A hydrogen atom with a fixed nucleus is given the trial function $\psi=e^{-\kappa x}$, where $x$ is the distance from the nucleus in Bohr radii. At $\kappa=0.80$ it is more diffuse than the true ground state, $\kappa=1$. Its local energy $E_L=H\psi/\psi$ therefore varies from place to place, with variance $\sigma^2$ over the density $\psi^2$.

Stochastic reconfiguration moves the free parameters so that $\psi$ follows imaginary-time evolution as closely as possible in the mean-square sense. In the figure, each side of a triangle is a root-mean-square rate of change of $\ln\psi$, and the square on it is the mean-square rate. Panel (b) frees two further shape parameters, $p_1$ and $p_2$, both still zero.

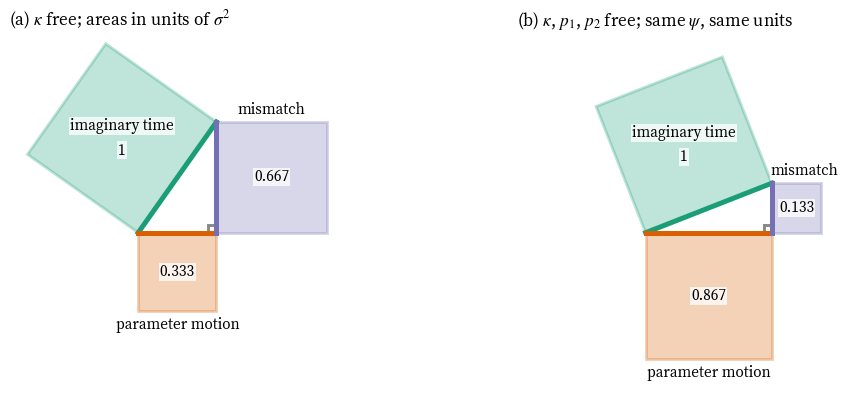

Two calculations are made at this $\psi$:

- **By moving:** with only $\kappa$ free, energies at neighbouring values of $\kappa$ give an initial descent rate $dE/d\tau=-12.6\ \mathrm{eV^2}$ along the flow, where $\tau$ is imaginary time as an inverse energy.
- **By standing still:** $E_L$ is fitted by least squares, weighted with $\psi^2$, to a constant plus the derivatives of $\ln\psi$ with respect to $\kappa$, $p_1$ and $p_2$.

What mean-square residual does the fit leave?

**A.** $2.5\ \mathrm{eV^2}$  
**B.** $5.0\ \mathrm{eV^2}$  
**C.** $12.6\ \mathrm{eV^2}$  
**D.** $16.4\ \mathrm{eV^2}$

**Answer: A.**

The energy changes at twice the covariance between $E_L$ and the rate of $\ln\psi$. Imaginary time sets that rate to $-(E_L-\langle E_L\rangle)$, the green side. The orange side is its perpendicular projection onto the motions the parameters allow, so the descent rate is twice the orange area. Dividing $12.6\ \mathrm{eV^2}$ by twice the orange number in (a) gives $\sigma^2\approx18.9\ \mathrm{eV^2}$.

This value carries over to (b), because $\psi$ is the same. The best fit to $E_L$ is the same projection with its sign reversed, so its residual is the purple side. Multiplying $\sigma^2$ by the purple number in (b) gives $2.5\ \mathrm{eV^2}$. An energy slope along one parameter has fixed the absolute error of a three-parameter fit in which nothing moves.

**Why the others fail**

- **B** leaves out the factor 2 between orange area and descent rate. That doubles $\sigma^2$, and the residual with it.
- **C** uses the purple square in (a), the residual when only the $\kappa$ derivative is available. It equals the size of the measured slope only because purple there has twice the area of orange.
- **D** uses the orange square in (b). That is the part of the variance the fit explains, not the part it leaves.